# Adiabatic following of an isolated band: limits and scaling

## The bound

A Hamiltonian $H(s)$ varies over a time $T$, with $s=t/T\in[0,1]$ and primes for $d/ds$. Take $H$ self-adjoint on a fixed domain and twice continuously differentiable there. A bounded part of its spectrum, the band, stays at least a gap $g>0$ from the rest. Let a counterclockwise contour $\Gamma$ enclose the band, at least $g/2$ from the spectrum. With $R=(H-z)^{-1}$, define

$$P=-\frac{1}{2\pi i}\oint_\Gamma R\,dz,\qquad K=[P',P],\qquad X=-\frac{1}{2\pi i}\oint_\Gamma RP'R\,dz .$$

$P$ is the Riesz projector onto the band. Integrating $[H,RP'R]=P'R-RP'$ along $\Gamma$ gives $[H,X]=K$.

The true and adiabatic evolutions start from the identity and obey

$$U'=-\frac{iT}{\hbar}HU,\qquad U_A'=\Big(-\frac{iT}{\hbar}H+K\Big)U_A .$$

From $P^2=P$ follow $PP'P=0$ and $[K,P]=P'$. Hence $U_A^\dagger PU_A$ is constant: $U_A$ keeps band states in the band. Using $[H,X]=K$,

$$(U^\dagger U_A)'=U^\dagger KU_A=\frac{\hbar}{iT}\Big[(U^\dagger XU_A)'-U^\dagger(X'+XK)U_A\Big].$$

Integration gives, in operator norm,

$$\|U-U_A\|\le\frac CT,\qquad C=\hbar\Big[2\max_s\|X\|+\int_0^1\|X'+XK\|\,ds\Big].$$

$C$ is built from derivatives of $H$ and from $R$ on $\Gamma$, where $\|R\|\le2/g$. No level spacing inside the band enters, so the band may be degenerate or continuous. The probability of leaving it is at most $(C/T)^2$.

## Two dimensionless groups

Consider an electron of effective mass $m$, without scattering, in the lowest miniband of a one-dimensional model superlattice of period $d$. A uniform force $F$, written through a vector potential, gives

$$H=\frac{(p+Ft)^2}{2m}+V_0\sin^2 y,\qquad y=\frac{\pi x}{d}.$$

Take $T=2\pi\hbar/(Fd)$, one Bloch period. The five quantities $m,d,V_0,F,\hbar$ involve three dimensions, leaving two groups:

$$v=\frac{V_0}{E_R},\qquad f=\frac{Fd}{E_R},\qquad E_R=\frac{\pi^2\hbar^2}{2md^2}.$$

With energies in $E_R$ and times in $\hbar/E_R$, the bound becomes $fC(v)/2\pi$.

Each Bloch sector evolves separately, so we apply the theorem sector by sector. Its plane waves have kinetic energies $(q+2n)^2$, with integer $n$ and $q=q_0+2s$, and neighbours couple by $-v/4$. Every sector crosses the whole zone and therefore has the same $C$. For the band state $u$ of energy $E$, phased so that $u^\dagger u'=0$, residues give

$$X=wu^\dagger+uw^\dagger,\qquad w=(H-E)^{-1}u',\qquad u^\dagger w=0 .$$

## Shallow lattice, $v\ll1$

Near the zone edge, $q=1+\delta$, two waves form a two-level system with splitting $\sqrt{4b^2+g^2}$, where $2b$ is their detuning. The next waves shift them by $-(v/4)^2/(8\pm4\delta)$. At $\delta=0$ their even and odd combinations, split by $v/2$, shift by $-(v/4)^2/(8\pm v/4)$. Therefore

$$b\simeq2\delta\Big(1+\frac{v^2}{512}\Big),\qquad g\simeq\frac v2\Big(1-\frac{v^2}{1024}\Big).$$

Set $\cot\theta=2b/g$. Then $\|u'\|=|\theta'|/2$ and the splitting is $g/\sin\theta$, so

$$\|X\|=\frac{b'}{g^2}\sin^3\theta,\qquad \|X'+XK\|^2=(\|X\|')^2+\tfrac14\theta'^2\|X\|^2 .$$

Integrating over $\theta$, with $\delta'=2$,

$$C\simeq(2+J)\frac{16}{v^2}\Big(1+\frac{v^2}{256}\Big),\qquad J=\int_0^\pi\sin^2\theta\sqrt{9\cos^2\theta+\tfrac14\sin^2\theta}\,d\theta .$$

Numerically $J$ = 2.20. To leading order the bound reaches one at $f=\pi v^2/[8(2+J)]$.

## Deep lattice, $v\gg1$

Treat the wells as uncoupled oscillators with potential $vy^2$. Then $g=2\sqrt v$, $\langle y^2\rangle=1/g$ and $u=e^{-iqy}|0\rangle$. Thus $u'=-2iyu$ and $\|X\|=2g^{-3/2}$. On the three lowest levels,

$$X'+XK=\frac{4}{g^2}\begin{pmatrix}-1&0&-\sqrt2\\0&1&0\\-\sqrt2&0&0\end{pmatrix},$$

whose norm is $8/g^2$. Hence

$$C\simeq\sqrt2\,v^{-3/4}+\frac2v .$$

The quartic term $-vy^4/3$ shifts level $n$ by $-(2n^2+2n+1)/4$, giving $g\simeq2\sqrt v-1$. This relative change of order $v^{-1/2}$ enters $C$ at order $v^{-5/4}$.

The leading shallow and deep terms of $C$ cross at $v_c=[8\sqrt2(2+J)]^{4/5}$ = 21.9.

## Weak and strong force

In the harmonic well, the equivalent potential $-fy/\pi$ drives the ground state into a coherent state. The escape probability is $1-e^{-N}$, with mean excitation number

$$N=\frac{f^2}{\pi^2g}\Big|\int_0^Te^{igt}dt\Big|^2=\frac4g\,\frac{\sin^2\xi}{\xi^2},\qquad \xi=\frac{\pi g}{f}.$$

- **Weak force, $\xi\gg1$.** The escape amplitude is $\sqrt N(1-N/4+\dots)$, with $\sqrt N=2\|X\|\,|\sin\xi|/T$. The peaks of $\sqrt N$ equal the first term of $C/T$, so the power $1/T$ cannot be improved.
- **Strong force, $\xi\ll1$.** The excitation saturates: $N\simeq(4/g)(1-\xi^2/3)$.

The weak-force envelope meets this plateau at $f=\pi g$.

## Numbers for the model superlattice

Assume $m$ = 0.07 electron masses, $V_0$ = 200 meV and the two periods below. An error of at most $\varepsilon$ = 0.1 over one Bloch period is guaranteed up to the electric field $F/e=2\pi\varepsilon E_R/(Ced)$, with $e$ the elementary charge. The expansions give these model values:

| Quantity | Shallow | Deep |
|---|---|---|
| Assumed period (nm) | 5 | 50 |
| $E_R$ (meV) | 215 | 2.15 |
| $v$ | 0.931 | 93.1 |
| Corrected gap (meV) | 99.9 | 39.3 |
| $C$ (units of $\hbar/E_R$) | 78 | 0.069 |
| Field (kV/cm) | 3.5 | 3.9 |
| Bloch period at that field (ps) | 2.4 | 0.21 |

Plane-wave diagonalisation at the zone edge gives $\|X\|$ equal to 1.000 and 1.09 times the shallow and deep values used here.

At fixed $\varepsilon$, the leading terms make this field scale as $mV_0^2d$ in shallow lattices and as $V_0^{3/4}m^{-1/4}d^{-3/2}$ in deep ones. The rising and falling asymptotes meet at $v_c$, which for this model is a period of 24 nm.

The guaranteed field rises as $d$ along the shallow asymptote and falls as $d^{-3/2}$ along the deep one, plotted here for $m$ = 0.07 electron masses, $V_0$ = 200 meV and $\varepsilon$ = 0.1. Each holds only well away from the crossing, on its own side, and the two tabulated periods give similar fields because they lie on opposite sides. Keeping the $2/v$ term of $C$ lowers the deep curve to the one that passes through the tabulated value at 50 nm.

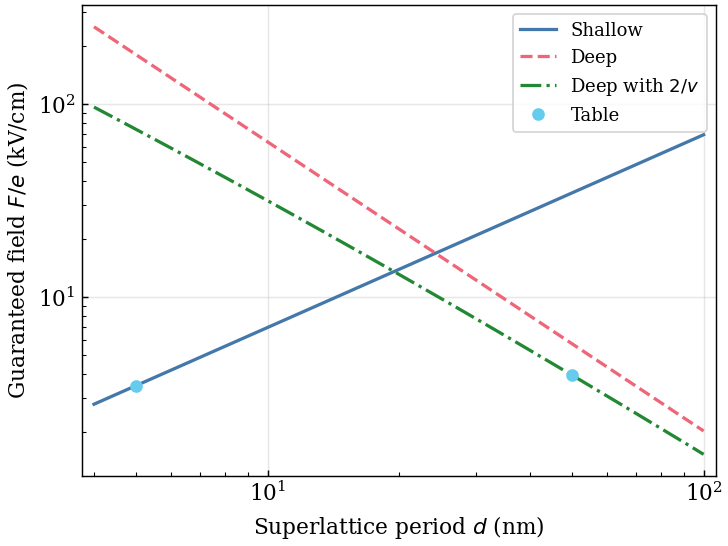

